\section*{Fan-out limit of passive row copy: an inverse problem}

\subsection*{Setting and premises}

Passive row copy in a DRAM array has three phases.
\begin{enumerate}
\item The sense amplifier latches the source cell and its bitline at $V_{DD}$.
\item The amplifier is switched off. The source wordline stays high. $M$ destination wordlines are opened, and charge is shared.
\item The amplifier is switched on again and writes its decision into all $M+1$ open cells.
\end{enumerate}

Premises:
\begin{itemize}
\item All cells have the same capacitance $C$; the bitline has $C_b$. Both are independent of voltage. The input capacitance of the readout buffer is counted in $C_b$.
\item The destination cells hold $0$ V before they are opened.
\item Between phases 1 and 3 no charge enters or leaves the connected nodes. The access transistors leave no voltage difference between cell and bitline.
\item The ideal amplifier decides by the sign of $V-V_{DD}/2$. The required design margin is $m$, so that a copied 1 needs $V\ge V_{DD}/2+m$.
\end{itemize}

Here $V_{DD}=1.1$ V and $m=100$ mV.

\subsection*{Data}

The readings below are made for this exercise. $U_M$ is the bitline voltage after phase 2, rounded to 1 mV.

\begin{center}
\begin{tabular}{c|cccc}
$M$ & 1 & 2 & 3 & 4 \\ \hline
$U_M$ (mV) & 953 & 836 & 750 & 676
\end{tabular}
\end{center}

In a fifth run a discharged reference capacitor $C_x=30$ fF is connected to the latched and released bitline in place of the destination cells. The reading is $U_x=748$ mV.

Errors: the five readings have independent errors of zero mean and standard deviation $\sigma=2$ mV, rounding included. $C_x$ has an independent relative standard deviation $r_x=2\%$. $V_{DD}$ is first taken as free of error.

\textbf{Wanted:} the ratio $C_b/C$; the largest $M$ for the right sign and for the full margin; $C$ and $C_b$ separately; the standard deviations of all of these.

\subsection*{1. Charge balance}

Let the cell plates sit at a constant voltage $V_p$. The charge on the connected nodes before and after sharing is
\begin{equation}
C_bV_{DD}+C(V_{DD}-V_p)+MC(0-V_p)=C_bV_M+(M+1)C(V_M-V_p).
\end{equation}
The terms in $V_p$ cancel. With
\begin{equation}
n\equiv 1+\frac{C_b}{C}
\end{equation}
the result is
\begin{equation}
V_M=V_{DD}\,\frac{C_b+C}{C_b+(M+1)C}=V_{DD}\,\frac{n}{n+M}.
\label{eq:share}
\end{equation}
The voltages depend on the capacitances through $n$ alone. Runs with destination cells therefore fix the ratio $C_b/C$ and leave the scale of the capacitances open. The fifth run supplies the scale.

\subsection*{2. The two limits}

Right sign: $n/(n+M)>1/2$, hence
\begin{equation}
M<n=1+\frac{C_b}{C}.
\label{eq:sign}
\end{equation}
Since $C_b>0$ gives $n>1$, a copy to one row has the right sign for every ratio $C_b/C$.

Full margin: $n/(n+M)\ge 1/2+m/V_{DD}$, hence
\begin{equation}
M\le \kappa n,\qquad \kappa=\frac{V_{DD}-2m}{V_{DD}+2m}.
\label{eq:margin}
\end{equation}
Here $\kappa=0.692$.

Other data patterns are covered by the same limits:
\begin{itemize}
\item If $j$ of the $M$ destination cells hold 0 and the others hold $V_{DD}$, then $V=V_{DD}[1-j/(n+M)]$. This is lowest at $j=M$, the case treated here.
\item If the source holds 0 and all destinations hold $V_{DD}$, then $V=V_{DD}M/(n+M)=V_{DD}-V_M$. This is the mirror image about the midpoint, with the same distance from it.
\end{itemize}

\subsection*{3. One reading, one estimate}

Solve (\ref{eq:share}) for $n$ and insert the reading:
\begin{equation}
n_M=\frac{M\,U_M}{V_{DD}-U_M}.
\end{equation}
Differentiate with respect to $U_M$, then insert $V_{DD}-V_M=V_{DD}M/(n+M)$:
\begin{equation}
\frac{\partial n_M}{\partial U_M}=\frac{MV_{DD}}{(V_{DD}-U_M)^2}
\;\rightarrow\;\frac{(n+M)^2}{MV_{DD}}.
\end{equation}
To first order in the reading error,
\begin{equation}
\sigma_M=\frac{\sigma}{V_{DD}}\,\frac{(n+M)^2}{M}.
\label{eq:single}
\end{equation}

Treat $M$ as continuous. The logarithmic derivative of (\ref{eq:single}) is $2/(n+M)-1/M$. It is negative for $M<n$ and positive for $M>n$, so $\sigma_M$ is smallest at $M=n$. That is the fan-out at which the bitline lands on the midpoint. All four runs here lie below this point, so their $\sigma_M$ falls as $M$ grows.

For the numbers, $n$ in (\ref{eq:single}) is replaced by the plain mean of the four estimates, $n_0=6.406$.

\begin{center}
\begin{tabular}{c|cccc}
$M$ & 1 & 2 & 3 & 4 \\ \hline
$n_M$ & 6.48 & 6.33 & 6.43 & 6.38 \\
$\sigma_M$ & 0.10 & 0.064 & 0.054 & 0.049
\end{tabular}
\end{center}

\subsection*{4. Combining the readings}

Take $\hat n=\sum a_Mn_M$ with $\sum a_M=1$. Its variance is $\sum a_M^2\sigma_M^2$. A Lagrange multiplier for the constraint gives $a_M\propto 1/\sigma_M^2$ at the minimum. Common factors drop out:
\begin{equation}
\hat n=\frac{\sum_M w_Mn_M}{\sum_M w_M},\qquad
w_M=\frac{M^2}{(n_0+M)^4}.
\end{equation}
The variance at these weights is
\begin{equation}
\sigma_n^2=\frac{1}{\sum_M\sigma_M^{-2}}
=\frac{\sigma^2}{V_{DD}^2}\,\frac{1}{\sum_M w_M}.
\end{equation}
The weights contain $n_0$ and so carry errors of their own. A change $\delta w_M$ moves $\hat n$ by $\sum\delta w_M(n_M-\hat n)/\sum w_M$ to first order in $\delta w_M$. This is a product of two small errors and drops out at the order kept.

Result:
\begin{equation}
\hat n=6.39\pm0.030,\qquad
\frac{C_b}{C}=\hat n-1=5.39\pm0.030.
\end{equation}

Consistency of model and data is tested by
\begin{equation}
\chi^2=\sum_{M=1}^{4}\frac{1}{\sigma^2}\left(U_M-\frac{V_{DD}\,\hat n}{\hat n+M}\right)^2=2.2.
\end{equation}
Four readings and one fitted parameter leave three degrees of freedom, so the expected value is 3 to first order. The value found lies below it. The data give no reason to reject (\ref{eq:share}).

\subsection*{5. Fan-out limits with errors}

By (\ref{eq:sign}) the sign limit is $\hat n$ itself. By (\ref{eq:margin}) the margin limit is
\begin{equation}
\kappa\hat n=4.43\pm0.021,
\end{equation}
since $\kappa$ carries no error here. $M$ is a whole number, hence:
\begin{itemize}
\item right sign for an ideal amplifier: $M\le 6$;
\item full margin of 100 mV: $M\le 4$.
\end{itemize}

A whole-number limit changes when the continuous limit crosses an integer. Both continuous limits lie more than ten of their standard deviations from the integers on either side. The reading errors therefore leave both answers unchanged.

Predicted bitline voltages from (\ref{eq:share}) at $\hat n$:

\begin{center}
\begin{tabular}{c|cccc}
$M$ & 4 & 5 & 6 & 7 \\ \hline
$V_M$ (mV) & 677 & 617 & 567 & 525
\end{tabular}
\end{center}

They are to be compared with $V_{DD}/2+m=650$ mV and $V_{DD}/2=550$ mV. The error of a prediction follows from $\partial V_M/\partial n=V_{DD}M/(n+M)^2$. Since $(n+M)^2\ge4nM$,
\begin{equation}
\sigma(V_M)\le\frac{V_{DD}\,\sigma_n}{4\hat n}=1.3\ \mathrm{mV}
\end{equation}
for every $M$.

The four readings and the predictions for 5, 6 and 7 rows are compared with the two thresholds $V_{DD}/2+m$ and $V_{DD}/2$; the curve is (\ref{eq:share}) for continuous $M$, with $\hat n=6.39$ and $V_{DD}=1.1$ V held fixed. The readings follow the curve, which falls below the margin threshold between $M=4$ and $M=5$ and below the midpoint between $M=6$ and $M=7$.

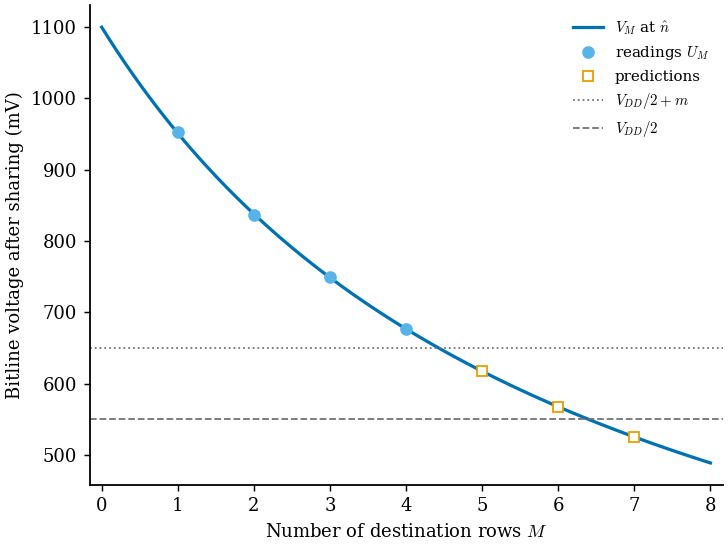

\subsection*{6. Separate capacitances}

Let $A=C_b+C$. The fifth run obeys $AV_{DD}=(A+C_x)U_x$, so
\begin{equation}
A=C_x\,\frac{U_x}{V_{DD}-U_x},\qquad C=\frac{A}{\hat n},\qquad C_b=A\left(1-\frac1{\hat n}\right).
\end{equation}
The logarithmic differentials are
\begin{align}
\frac{\delta A}{A}&=\frac{\delta C_x}{C_x}+\frac{V_{DD}\,\delta U_x}{U_x(V_{DD}-U_x)},\\
\frac{\delta C}{C}&=\frac{\delta A}{A}-\frac{\delta n}{n},\\
\frac{\delta C_b}{C_b}&=\frac{\delta A}{A}+\frac{\delta n}{n(n-1)}.
\end{align}
$\delta C_x$, $\delta U_x$ and $\delta n$ are independent, so their contributions add in quadrature within each line:
\begin{align}
A&=63.8\pm1.4\ \mathrm{fF},\\
C&=9.97\pm0.22\ \mathrm{fF},\\
C_b&=53.8\pm1.2\ \mathrm{fF}.
\end{align}

The errors of $C$ and $C_b$ share the term $\delta A/A$ and are correlated. Subtracting the two differentials removes it:
\begin{equation}
\frac{\delta(C_b/C)}{C_b/C}=\frac{\delta n}{n-1}.
\end{equation}
This gives a relative standard deviation of $0.56\%$ for the ratio. Adding the relative errors of $C$ and $C_b$ in quadrature, as if they were independent, would give $3.1\%$. The reference capacitor sets the scale of both capacitances and has no influence on the fan-out limits.

\subsection*{7. An error common to all runs}

Let the value of $V_{DD}$ used in the evaluation change by $\delta V$, with the readings held fixed. From $n_M=MU_M/(V_{DD}-U_M)$,
\begin{equation}
\delta n_M=-\frac{MU_M}{(V_{DD}-U_M)^2}\,\delta V
\;\rightarrow\;-\frac{n(n+M)}{M}\,\frac{\delta V}{V_{DD}}.
\end{equation}
All four estimates move the same way, so the shift does not average out:
\begin{equation}
\delta\hat n=-\hat n\,\frac{\delta V}{V_{DD}}\,
\frac{\sum_M w_M(\hat n+M)/M}{\sum_M w_M}.
\end{equation}
For $\delta V=1$ mV this is $-0.021$, to be set beside $\sigma_n=0.030$. The factor $(n+M)/M$ falls with $M$. A wrong $V_{DD}$ thus shows as a trend of $n_M$ with $M$, whereas independent reading errors scatter without a preferred direction.

\subsection*{Answer}

$C_b/C=5.39\pm0.030$, with $C=9.97$ fF and $C_b=53.8$ fF. A passive copy keeps the right sign up to $6$ destination rows and keeps the margin of 100 mV up to $4$.